# Contact zone predicted by the oscillatory crack field

A crack occupies $|x|<a$ on the plane $y=0$ between two isotropic, linearly elastic half-planes. Material 1 fills $y>0$ and material 2 fills $y<0$; outside the crack they are perfectly bonded. Deformation is small and in plane strain, and the shear moduli are $\mu_j$, the Poisson ratios $\nu_j$, with $\kappa_j=4(1-\nu_j)-1$. The remote load is a tension $\sigma_{yy}=\sigma>0$ without shear. The remote stresses $\sigma_{xx}$ in the two materials are such that $\varepsilon_{xx}$ is the same in both.

The *open-crack solution* is the field that follows when both crack faces are taken to be free of traction over the whole length $2a$. The opening is the upper-face displacement $u_y$ minus the lower-face one. A negative opening means that the faces interpenetrate, which contradicts the assumption of an open crack. The length $r_c$ of the end interval in which this occurs is the contact zone predicted by the open-crack solution. The problems below derive it and evaluate it for a debond between moulding compound and copper.

## Problem 1: One function for two materials

Split off the uniform field of the uncracked body. Show that the remaining problem is governed by one function $F(z)$, $z=x+iy$, which is analytic outside the crack, and find the condition it obeys on the crack.

**Solution.** The uniform field has $\sigma_{yy}=\sigma$, $\sigma_{xy}=0$ and equal $\varepsilon_{xx}$ on both sides, so its displacements match along $y=0$. It contributes nothing to the displacement jump. What remains is a body whose stresses vanish at infinity and whose crack faces both carry $\sigma_{yy}=-\sigma$, $\sigma_{xy}=0$.

In each half-plane the Kolosov–Muskhelishvili representation uses two analytic functions $\Phi_j$ and $\Psi_j$:

$$\sigma_{yy}-i\sigma_{xy}=\Phi_j+\overline{\Phi_j}+z\,\overline{\Phi_j'}+\overline{\Psi_j},$$

$$2\mu_j\,\partial_x(u_x+iu_y)=\kappa_j\Phi_j-\overline{\Phi_j}-z\,\overline{\Phi_j'}-\overline{\Psi_j}.$$

Define $\Omega_j(z)$ as the function that is analytic in the mirror half-plane and equals $\overline{\Phi_j}+x\overline{\Phi_j'}+\overline{\Psi_j}$ on the real axis. It exists because $\overline{f(\bar z)}$ is analytic in the mirror half-plane whenever $f$ is analytic in the original one. On $y=0$ this gives

$$\sigma_{yy}-i\sigma_{xy}=\Phi_j+\Omega_j,\qquad 2\mu_j\,\partial_x(u_x+iu_y)=\kappa_j\Phi_j-\Omega_j .$$

The traction is continuous along the entire axis, since the two crack faces carry the same traction. Therefore

$$\Phi_1-\Omega_2=\Phi_2-\Omega_1\qquad (y=0).$$

The left side is analytic in the upper half-plane, the right side in the lower one. Together they form a function analytic everywhere except possibly at $z=\pm a$. Finite displacements at the tips are required, in the sense that all these functions grow there more slowly than $1/|z\mp a|$. The two points are then removable singularities. With all functions vanishing at infinity, Liouville's theorem makes the combined function zero, so $\Omega_2=\Phi_1$ and $\Omega_1=\Phi_2$.

Let $D=D_x+iD_y$ be the displacement of the upper face minus that of the lower face. Then

$$D'(x)=\frac{\kappa_1\Phi_1-\Phi_2}{2\mu_1}-\frac{\kappa_2\Phi_2-\Phi_1}{2\mu_2}=A\,\Phi_1-B\,\Phi_2,$$

$$A=\frac12\left(\frac{\kappa_1}{\mu_1}+\frac1{\mu_2}\right),\qquad B=\frac12\left(\frac{\kappa_2}{\mu_2}+\frac1{\mu_1}\right).$$

Set $F=A\Phi_1$ for $y>0$ and $F=B\Phi_2$ for $y<0$. With superscripts $\pm$ for the values just above and below the axis,

$$D'=F^+-F^-,\qquad \sigma_{yy}-i\sigma_{xy}=\frac{F^+}{A}+\frac{F^-}{B}. \tag{1}$$

On the bonded part $D'=0$, so $F$ is continuous there and analytic outside the crack. On the crack the prescribed traction gives

$$F^++\frac AB\,F^-=-A\sigma,\qquad |x|<a. \tag{2}$$

## Problem 2: The oscillation index and the field

Express $A/B$ through the second Dundurs parameter

$$\beta=\frac{\mu_1(\kappa_2-1)-\mu_2(\kappa_1-1)}{\mu_1(\kappa_2+1)+\mu_2(\kappa_1+1)}$$

and solve condition (2).

**Solution.** Adding and subtracting numerator and denominator of $\beta$ gives

$$\frac{1-\beta}{1+\beta}=\frac{\mu_1+\kappa_1\mu_2}{\mu_2+\kappa_2\mu_1}=\frac AB .$$

Define the oscillation index $\epsilon$ by

$$\epsilon=\frac1{2\pi}\ln\frac{1-\beta}{1+\beta},\qquad\text{so that}\qquad \frac AB=e^{2\pi\epsilon}. \tag{3}$$

A constant $F_0$ satisfies (2) if $F_0(1+A/B)=-A\sigma$, that is

$$F_0=-\frac{AB}{A+B}\,\sigma .$$

For the homogeneous condition take

$$X(z)=(z-a)^{-1/2-i\epsilon}(z+a)^{-1/2+i\epsilon},$$

with the branch cut along the crack and $zX\to1$ at infinity. Just above the crack $\arg(z-a)=\pi$, just below it $\arg(z-a)=-\pi$, and $\arg(z+a)=0$ on both sides. The first factor therefore acquires $e^{i\pi(-1/2-i\epsilon)}=-ie^{\pi\epsilon}$ above and $ie^{-\pi\epsilon}$ below, so

$$X^+=-e^{2\pi\epsilon}X^- .$$

Both $F-F_0$ and $X$ change by the factor $-A/B$ across the crack, and their quotient is continuous. At the tips $1/X$ vanishes like the square root of the distance, so the quotient grows more slowly than a simple pole and its singularities are removable. It is an entire function. Since $F\to0$ and $zX\to1$, it grows linearly at infinity and must be a linear polynomial:

$$F=F_0\left[1-(z+c)X(z)\right].$$

The constant $c$ follows from closure of the crack at both ends, $D(a)-D(-a)=\int_{-a}^{a}(F^+-F^-)\,dx=0$. This integral is a contour integral around the crack, so the coefficient of $1/z$ in $F$ at infinity must vanish. The expansion

$$X=\frac1z\left(1+\frac{2i\epsilon a}{z}+\dots\right)$$

gives $c=-2i\epsilon a$. Hence

$$F(z)=F_0\left[1-(z-2i\epsilon a)X(z)\right]. \tag{4}$$

## Problem 3: The opening of the crack

Integrate (4) to find the displacement jump $D(x)$ on the crack.

**Solution.** Consider

$$G(z)=(z-a)^{1/2-i\epsilon}(z+a)^{1/2+i\epsilon}.$$

Its logarithmic derivative is

$$\frac{G'}{G}=\frac{1/2-i\epsilon}{z-a}+\frac{1/2+i\epsilon}{z+a}=\frac{z-2i\epsilon a}{z^2-a^2},$$

and $G/(z^2-a^2)=X$. So $G'=(z-2i\epsilon a)X$ and $F=F_0(1-G')$. The constant has no jump, and $G$ vanishes at both tips. Equation (1) integrates to

$$D(x)=-F_0\,(G^+-G^-).$$

Write $L(x)=\ln\dfrac{a+x}{a-x}$. The arguments found in Problem 2 give

$$G^\pm=\pm i\,e^{\pm\pi\epsilon}\sqrt{a^2-x^2}\;e^{i\epsilon L},\qquad G^+-G^-=2i\cosh(\pi\epsilon)\sqrt{a^2-x^2}\;e^{i\epsilon L}.$$

From $A/B=e^{2\pi\epsilon}$ follows $A+B=2\sqrt{AB}\cosh(\pi\epsilon)$, hence $-2F_0\cosh(\pi\epsilon)=\sigma\sqrt{AB}$. The jump becomes

$$D_x+iD_y=i\,\sigma\sqrt{AB}\,\sqrt{a^2-x^2}\;e^{i\epsilon L(x)}.$$

Its two components are

$$D_y=\sigma\sqrt{AB}\,\sqrt{a^2-x^2}\,\cos(\epsilon L),\qquad D_x=-\sigma\sqrt{AB}\,\sqrt{a^2-x^2}\,\sin(\epsilon L). \tag{5}$$

For two identical materials of Young's modulus $E$ and Poisson ratio $\nu$, $\epsilon=0$ and $A=B=(\kappa+1)/(2\mu)=4(1-\nu^2)/E$. Equation (5) then reduces to the elliptical opening $D_y=4(1-\nu^2)\sigma\sqrt{a^2-x^2}/E$ of a crack in a homogeneous body.

With $\epsilon\neq0$ the phase $\epsilon L$ is zero at the centre and grows in magnitude without bound towards either tip. The elastic mismatch thus turns a purely opening displacement at the centre into a mixture of opening and sliding.

## Problem 4: Where interpenetration begins

Let $r=a-x$ be the distance from the right tip. Find the zero of the opening that is met first on the way from the centre to the tip, and its form for small $|\epsilon|$.

**Solution.** The square root in (5) is positive inside the crack, so the sign of $D_y$ is the sign of $\cos(\epsilon L)$. In terms of $r$,

$$L=\ln\frac{2a-r}{r}.$$

This rises monotonically from zero at the centre, $r=a$, to infinity at the tip. For $\epsilon\ne0$ the opening vanishes where $|\epsilon|L=(n+\tfrac12)\pi$ with $n=0,1,2,\dots$, which gives

$$r_n=\frac{2a}{1+\exp\left[(2n+1)\pi/(2|\epsilon|)\right]}.$$

The zeros accumulate at the tip, and the opening changes sign at each of them. The one farthest from the tip has $n=0$:

$$r_c=\frac{2a}{1+\exp\left[\pi/(2|\epsilon|)\right]}. \tag{6}$$

Between the centre and $r_c$ the crack is open. Immediately inside $r_c$ the cosine is negative and the faces interpenetrate. Since $\cos(\epsilon L)$ is even in $x$, the left tip has an end interval of the same length.

For small $|\epsilon|$ the exponential dominates the denominator, and

$$\boxed{\,r_c\simeq 2a\,\exp\left(-\frac{\pi}{2|\epsilon|}\right)\,} \tag{7}$$

The relative excess of (7) over (6) is $\exp[-\pi/(2|\epsilon|)]$, which tends to zero with $|\epsilon|$. The tension $\sigma$ has dropped out: it scales the opening at every point by the same positive factor and leaves the zeros in place. The length $2a$ enters as a factor, the elastic mismatch through the exponent.

## Problem 5: An upper bound and the sensitivity to mismatch

Both Poisson ratios lie in $0\le\nu_j\le\tfrac12$, and both shear moduli are positive and finite. Find a bound on $r_c/(2a)$ that needs no other material data. Then find how a small relative change of $|\epsilon|$ affects $r_c$.

**Solution.** The stated range of $\nu_j$ means that $\kappa_j$ lies between 1 and $\kappa_{\max}=$ 3. Then

$$\kappa_{\max}(\kappa_2\mu_1+\mu_2)-(\kappa_1\mu_2+\mu_1)=(\kappa_{\max}\kappa_2-1)\mu_1+(\kappa_{\max}-\kappa_1)\mu_2>0,$$

so $A/B$ is less than $\kappa_{\max}$. Exchanging the two materials exchanges $A$ and $B$, and the same argument gives the same bound for $B/A$. Equation (3) yields

$$|\epsilon|<\frac{\ln\kappa_{\max}}{2\pi}.$$

The right side of (6) grows with $|\epsilon|$, therefore

$$\frac{r_c}{2a}<\exp\left(-\frac{\pi^2}{\ln\kappa_{\max}}\right). \tag{8}$$

The right side of (8) equals 1.25 × 10⁻⁴. The same number bounds the relative excess of (7) over (6), so under these premises the short form can replace the full one to that accuracy.

For the sensitivity, take the logarithm of (7), $\ln(r_c/2a)=-\pi/(2|\epsilon|)$, and differentiate at fixed $a$:

$$\frac{d\ln r_c}{d\ln|\epsilon|}=\frac{\pi}{2|\epsilon|}. \tag{9}$$

The bound on $|\epsilon|$ makes this factor larger than $\pi^2/\ln\kappa_{\max}$, which is 8.98. A small relative error in the index is thus multiplied by more than this number in $r_c$.

## Problem 6: The index for moulding compound on copper

A moulding compound adheres to a copper pad. The copper is modelled as an isotropic aggregate of randomly oriented grains, whose shear modulus is taken as the Hill mean of the Voigt and Reuss averages. The compound is a model material with an assumed Young's modulus of 20 GPa and an assumed Poisson ratio of 0.3. Find $\epsilon$.

**Solution.** The compiled room-temperature constants of copper (Blaschke) are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. For a cubic crystal the bulk modulus and the two averages of the shear modulus are

$$K=\frac{C_{11}+2C_{12}}3,\qquad \mu_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

They give $K=$ 137 GPa, $\mu_V=$ 54.8 GPa and $\mu_R=$ 40.1 GPa. The Hill mean is $\mu_2=(\mu_V+\mu_R)/2=$ 47.5 GPa, and the Poisson ratio is

$$\nu_2=\frac{3-2\mu_2/K}{2(3+\mu_2/K)},$$

which equals 0.345.

The compound is material 1. Its shear modulus is $\mu_1=E_1/[2(1+\nu_1)]=$ 7.69 GPa. With $\kappa_1=$ 1.80 and $\kappa_2=$ 1.62, the definitions of Problem 2 give $\beta=$ −0.217 and

$$\epsilon=\frac1{2\pi}\ln\frac{1-\beta}{1+\beta},$$

which equals 0.0701. The index is positive because $A>B$ for these inputs. Placing copper on top would reverse its sign and leave $r_c$ unchanged, since (6) contains $|\epsilon|$.

## Problem 7: The contact zone of the debond

The debond between compound and pad is 5 mm long and is loaded by remote tension normal to the interface. Model it as a crack of length $2a$ between two half-planes in plane strain, with the materials of Problem 6. Find $r_c$ and decide whether interpenetration occurs at distances where the continuum description is applied. Take the lower limit of that description to be an assumed length $\ell=$ 1 nm.

**Solution.** The exponent in (7) is $\pi/(2|\epsilon|)=$ 22.4. Multiplying its exponential $e^{-\pi/(2|\epsilon|)}$ by the debond length gives

$$r_c=2a\,e^{-\pi/(2|\epsilon|)},$$

with the value 9.39 × 10⁻⁴ nm. This is smaller than $\ell$, and smaller even than the Bohr radius of 0.0529 nm.

The phase in (5) confirms the conclusion at the cut-off itself. At $r=\ell$ it is $\epsilon\ln(2a/\ell-1)=$ 1.08 rad, which is below $\pi/2$. The phase decreases from there towards the centre, so the opening is positive at every point of the crack whose distance from both tips is at least $\ell$. The open-crack solution of this model therefore has no interpenetration in the range where the continuum description is applied.

By (6), $r_c$ reaches $\ell$ when the crack length is

$$2a=\ell\left[1+e^{\pi/(2|\epsilon|)}\right],$$

which is 5.32 m for the same materials. The debond is shorter than that.

Equation (9) shows how strongly the value of $r_c$ depends on the assumed compound. Here the amplification factor is 22.4, so to first order the relative change of $r_c$ is this many times the relative change of $\epsilon$. The table repeats the calculation for three assumed Poisson ratios of the compound, with its Young's modulus and the copper data kept fixed.

| Poisson ratio of compound | $\epsilon$ | $r_c$ in nm |
|---|---|---|
| 0.25 | 0.0847 | 0.0446 |
| 0.3 | 0.0701 | 9.39 × 10⁻⁴ |
| 0.35 | 0.0537 | 9.98 × 10⁻⁷ |

Down the table the index falls and $r_c$ falls with it. In all three rows $r_c$ remains below $\ell$, so the conclusion holds for each of these compounds although the individual lengths differ strongly.

Without a value for the compound's stiffness or Poisson ratio, the bound (8) still applies. For this debond length it gives $r_c<$ 627 nm for every isotropic pair that meets the premises of Problem 5. This bound exceeds $\ell$. The stronger statement $r_c<\ell$ therefore rests on the elastic constants used here, while the bound rests on the permitted range of Poisson ratios alone.

The contact zone $r_c$ from (6) is compared here with the cut-off $\ell$ and with the bound from (8), as the Poisson ratio of the compound varies at a fixed Young's modulus of 20 GPa, a fixed debond length of 5 mm and fixed copper data. At the lowest Poisson ratios $r_c$ exceeds $\ell$, but it falls below $\ell$ before the smallest tabulated value, 0.25, is reached. It stays under the bound over the whole range shown.

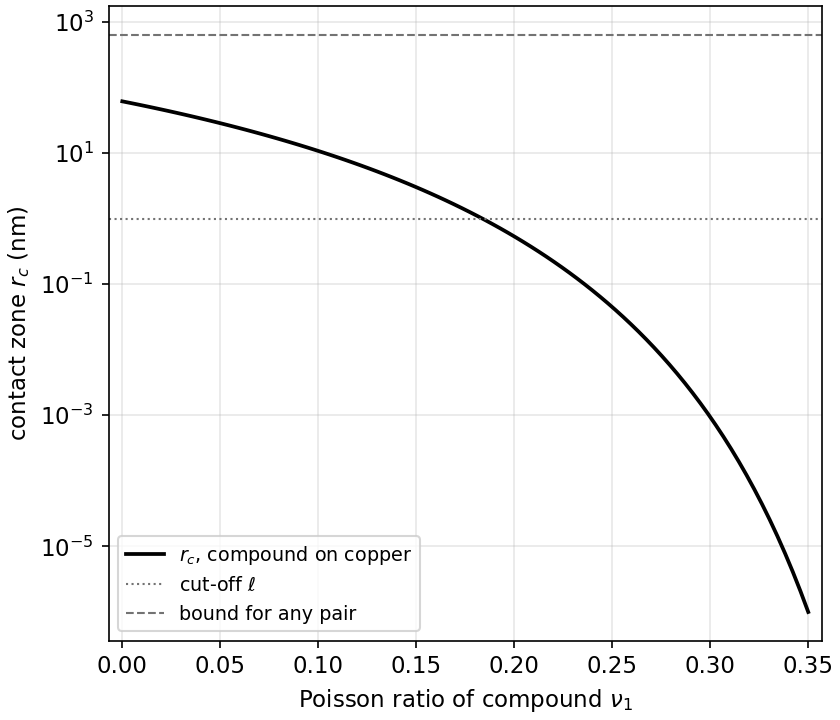

